Moiré period and angular magnification of two hexagonal nets

Lecturer: Take two flat, rigid hexagonal nets lying on each other. The film has lattice constant a and the substrate has the larger constant b = (1+δ)a, with δ > 0. I write s = 1+δ. The twist θ is the angle through which the film is turned counter-clockwise from the substrate. The task is to find the period L of the moiré and the angle φ through which it is turned from the film.

Student: You have not said what the moiré is. "The pattern one sees" is no premise.

Lecturer: Then we define it through registry. Let a₁ and a₂ be the basis vectors of the film, of length a and at an angle π/3 to each other. Let g₁ and g₂ be its reciprocal vectors, with the convention

gᵢ·aⱼ = 2π if i = j, and 0 otherwise.

Any position is r = x₁a₁ + x₂a₂, so gⱼ·r = 2πxⱼ. The phase gⱼ·r therefore tells where r lies within a film cell, once whole multiples of 2π are dropped. The substrate has basis vectors b₁, b₂ and reciprocal vectors h₁, h₂ under the same convention, and hⱼ·r tells where r lies within a substrate cell. The registry at r is the pair of phase differences

(gⱼ − hⱼ)·r, j = 1, 2, taken modulo 2π.

The moiré lattice is the set of translations T that leave this registry unchanged at every r.

Student: The film may have two atoms per cell, and its origin need not sit on a substrate atom. Does that spoil the definition?

Lecturer: No. An atom at a fixed place in the cell has fixed phases, so the number of atoms per cell does not enter. If the substrate is shifted by a vector t, its phase becomes hⱼ·(r − t). The registry then gains the constant hⱼ·t, and a constant does not alter which translations leave the registry unchanged.

Student: Why the difference of the reciprocal vectors? Two overlapping waves also contain the sum.

Lecturer: They do. Multiply one wave of each net:

cos(g₁·r) cos(h₁·r) = ½ cos[(g₁ − h₁)·r] + ½ cos[(g₁ + h₁)·r].

The squared lengths of the two wave vectors differ by

|g₁ + h₁|² − |g₁ − h₁|² = 4 g₁·h₁.

This is positive when g₁ and h₁ make an angle smaller than π/2. The difference vector is then the shorter one and belongs to the longer wave. Registry is the statement of that long wave for both directions at once.

Student: So we need h₁ and h₂. May I just divide g by s and turn it?

Lecturer: Yes, once it is shown. Let R(α) be the counter-clockwise rotation by α. The film is turned by θ from the substrate, so seen from the film the substrate is turned by −θ:

bⱼ = s R(−θ) aⱼ.

Try hⱼ = (1/s) R(−θ) gⱼ. A rotation preserves scalar products, so

hᵢ·bⱼ = [R(−θ)gᵢ]·[R(−θ)aⱼ] = gᵢ·aⱼ.

That is the defining convention of the reciprocal vectors. Two independent basis vectors fix their reciprocal vectors uniquely, so the trial form is right. A larger net has shorter reciprocal vectors, and both turn together.

Student: A hexagonal net looks the same after a turn by π/3. Your θ could equally be θ + π/3, and then the difference vectors change.

Lecturer: That is a real ambiguity in the pairing of the vectors, and it takes a convention to remove it. I choose the labels so that |θ| ≤ π/6. We shall see from the result that this choice gives the longest period among the pairings that differ by turns of π/3. It also keeps the angle between g₁ and h₁ below π/2, as the argument about the sum and the difference required.

Now form the difference vectors:

Kⱼ = gⱼ − hⱼ = [1 − (1/s) R(−θ)] gⱼ.

Write the bracket as a matrix. The rotation R(−θ) has rows (cos θ, sin θ) and (−sin θ, cos θ), so the bracket has rows

(1 − cos θ/s, −sin θ/s)
(sin θ/s, 1 − cos θ/s).

Student: That is a matrix, not yet a period. Why should K₁ and K₂ span a hexagonal net at all?

Lecturer: Look at its form. Its diagonal entries are equal and its off-diagonal entries are opposite. Such a matrix is a rotation times a positive factor, provided that it is not zero. So it equals q R(φ), with

q cos φ = 1 − cos θ/s,
q sin φ = sin θ/s.

Since s > 1, the first line is positive. Hence q is not zero, and φ lies between −π/2 and π/2. Both Kⱼ come from gⱼ by the same rotation and the same scaling, so they keep the equal lengths and the mutual angle of g₁ and g₂.

Student: Those are reciprocal vectors. The moiré lattice lives in real space, and I do not accept that it turns by the same angle without proof.

Lecturer: A translation T leaves the registry unchanged when K₁·T and K₂·T are both whole multiples of 2π. Try

Tⱼ = (1/q) R(φ) aⱼ.

Then

Tᵢ·Kⱼ = [(1/q) R(φ)aᵢ]·[q R(φ)gⱼ] = aᵢ·gⱼ.

So T₁ changes the first phase difference by 2π and the second by zero, and T₂ does the converse. For any integers n₁ and n₂, the vector n₁T₁ + n₂T₂ changes them by 2πn₁ and 2πn₂. Because K₁ and K₂ are independent, no other vector gives that pair of changes. The moiré lattice is therefore the film lattice enlarged by 1/q and turned by φ.

Student: Then L = a/q. Let me do the algebra. I square and add the two lines for q:

q² = (1 − cos θ/s)² + sin²θ/s²
= 1 − 2 cos θ/s + (cos²θ + sin²θ)/s²
= (s² − 2s cos θ + 1)/s².

Lecturer: Now separate the mismatch from the twist. Add and subtract 2s in the numerator:

s² − 2s cos θ + 1 = (s − 1)² + 2s(1 − cos θ)
= δ² + 2(1+δ)(1 − cos θ).

Taking the positive root gives the period:

L = a/q = a(1+δ) / √[δ² + 2(1+δ)(1 − cos θ)].

The quantity 1 − cos θ grows with |θ| from zero to π. The period therefore falls as |θ| grows, and the pairing with the smallest |θ| has the longest period. That settles the convention we adopted.

Student: And dividing the two lines for q gives the angle:

tan φ = (sin θ/s)/(1 − cos θ/s) = sin θ/(1 + δ − cos θ).

I would have guessed a minus sign. If I hold the film and turn the substrate counter-clockwise, does the moiré not turn the other way?

Lecturer: It does, and the formula says so. Turning the substrate counter-clockwise under a fixed film makes θ negative by our definition, and φ is then negative too. With θ defined as the turn of the smaller-constant net from the larger one, φ and θ have the same sign.

Student: I distrust a formula that singles out the film. Suppose I had started from the substrate constant b and called the film the second net.

Lecturer: Then the starting constant is sa and the ratio of the second constant to the first is 1/s. The derivation of q did not need s > 1, except to show that q is not zero and to fix the range of φ. Put these values into L = a/q:

L = sa / √(1 − 2s cos θ + s²).

That is the same length as before. The period does not depend on which net is named first, whereas the angle depends on the net from which it is measured.

Student: So what is the moiré angle measured from the substrate?

Lecturer: Call it ψ. The film is turned by θ from the substrate and the moiré by φ from the film, so ψ = φ + θ. The addition theorem for the tangent gives

tan ψ = (tan φ + tan θ)/(1 − tan φ tan θ).

Insert tan φ = sin θ/(s − cos θ) and tan θ = sin θ/cos θ, and multiply above and below by cos θ (s − cos θ). The numerator becomes

sin θ cos θ + sin θ (s − cos θ) = s sin θ,

and the denominator becomes

cos θ (s − cos θ) − sin²θ = s cos θ − 1.

Hence

tan ψ = (1+δ) sin θ / [(1+δ) cos θ − 1].

Student: Where is the magnification? I was hoping for something like φ = θ/δ.

Lecturer: Differentiate. Let u = sin θ/(s − cos θ), so that φ = arctan u. The quotient rule gives

du/dθ = [cos θ (s − cos θ) − sin²θ]/(s − cos θ)²
= (s cos θ − 1)/(s − cos θ)².

Also

1 + u² = (s² − 2s cos θ + 1)/(s − cos θ)².

Since dφ/dθ = (du/dθ)/(1 + u²),

dφ/dθ = (s cos θ − 1)/(s² − 2s cos θ + 1).

At θ = 0 this is (s − 1)/(s − 1)² = 1/δ. A small turn of the film therefore turns the moiré by 1/δ times as much, measured from the film. Measured from the substrate the factor is 1 + 1/δ, because ψ = φ + θ.

Student: How small must "small" be? Surely θ ≪ 1 is enough.

Lecturer: It is not. With θ in radians and |θ| ≪ 1, the numerator of tan φ becomes θ and the denominator becomes δ + θ²/2. To replace the denominator by δ we need θ² ≪ 2δ. To replace tan φ by φ we need θ/δ itself to be small. So the premises of φ ≈ θ/δ are |θ| ≪ 1 and |θ| ≪ δ, and together they imply θ² ≪ 2δ.

Student: Then the magnification could run out at larger twist.

Lecturer: Follow the derivative for θ > 0. Its denominator is s²q², which is positive, so its sign is that of s cos θ − 1. The angle φ grows until cos θ = 1/(1+δ) and decreases after that. At the turning point sin θ = √(s² − 1)/s and s − cos θ = (s² − 1)/s, so

tan φ = 1/√(s² − 1).

This point lies within our range of θ if 1/s ≥ cos(π/6), that is, if 1+δ ≤ 2/√3.

Student: Let me test you with equal nets, δ → 0 at a fixed θ > 0. Your 1/δ blows up.

Lecturer: The premise |θ| ≪ δ is then violated, so 1/δ does not apply. The full formulas stay finite. With 1 − cos θ = 2 sin²(θ/2), the period becomes

L = a/[2 sin(θ/2)].

With sin θ = 2 sin(θ/2) cos(θ/2), the angle becomes tan φ = cot(θ/2), which means φ = π/2 − θ/2.

Student: Does the period magnify a small twist in the same way as the angle does?

Lecturer: No. For small θ we have 2(1 − cos θ) ≈ θ², so the root becomes √[δ² + (1+δ)θ²]. If (1+δ)θ² ≪ δ², expanding the inverse root gives

L ≈ [a(1+δ)/δ] [1 − (1+δ)θ²/(2δ²)].

The twist enters the period in second order and the moiré angle in first order. Near alignment, the direction of the moiré is thus the more sensitive measure of twist.

Student: One more objection. You call L a period, but is T₁ a lattice vector of both nets?

Lecturer: It need not be. Registry asks that the two phases change by amounts that differ by a whole multiple of 2π. A common lattice vector asks for more, namely that each change is itself such a multiple. Take θ = 0 and δ = 2/5. Then L = a(1+δ)/δ is 7/2 film constants and 5/2 substrate constants. The two counts differ by one, as registry demands, yet neither is whole.

Student: And hexagonal boron nitride on Rh(111), with 13 film cells on 12 metal cells?

Lecturer: Take that count as given for the aligned film, and treat both layers as rigid hexagonal nets. Equal lengths mean 13 a = 12 b, so

1+δ = b/a = 13/12, and δ = 1/12 = 0.0833.

With θ = 0 the period is L = a(1+δ)/δ = 13 a = 12 b. Both counts are whole, so here the moiré vector is a common lattice vector.

Student: I want it in nanometres.

Lecturer: That takes a length, so I assume a model substrate constant b = 0.27 nm. The film constant follows as a = 0.2492 nm, and the aligned period is L = 3.24 nm.

Now let the film be turned by θ = 1° with both constants held fixed. The formulas give

L = 3.17 nm,
φ = 11.8° from the film,
ψ = 12.8° from the substrate.

The linear rule φ ≈ θ/δ would give 12.0°, which is slightly larger than the value from the full formula.

How far can the film be turned before the linear rule fails? The plot shows φ against θ from the full formula and from the rule, with δ held at 0.0833. The two curves start together, but at θ = δ, which is a twist of 4.77°, the rule gives 57.3° and the full formula only 43.8°.

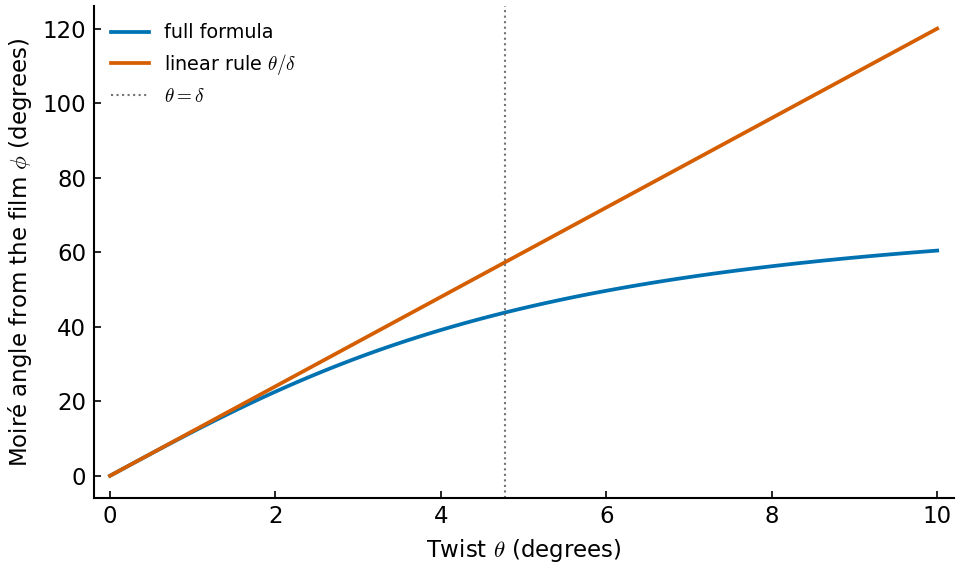

Student: Is the turned moiré still a common lattice, at least here?

Lecturer: Write T₁ in each basis. In film cells its coordinates are (10.932, 3.001), and in substrate cells they are (9.932, 3.001). The first coordinates differ by one and the second ones agree, so the registry repeats. The first coordinates are not whole, so T₁ is no longer a lattice vector of either net. In this model a twist of 1° shortens the period from 3.24 nm to 3.17 nm and turns the moiré by 12.8° from the metal rows.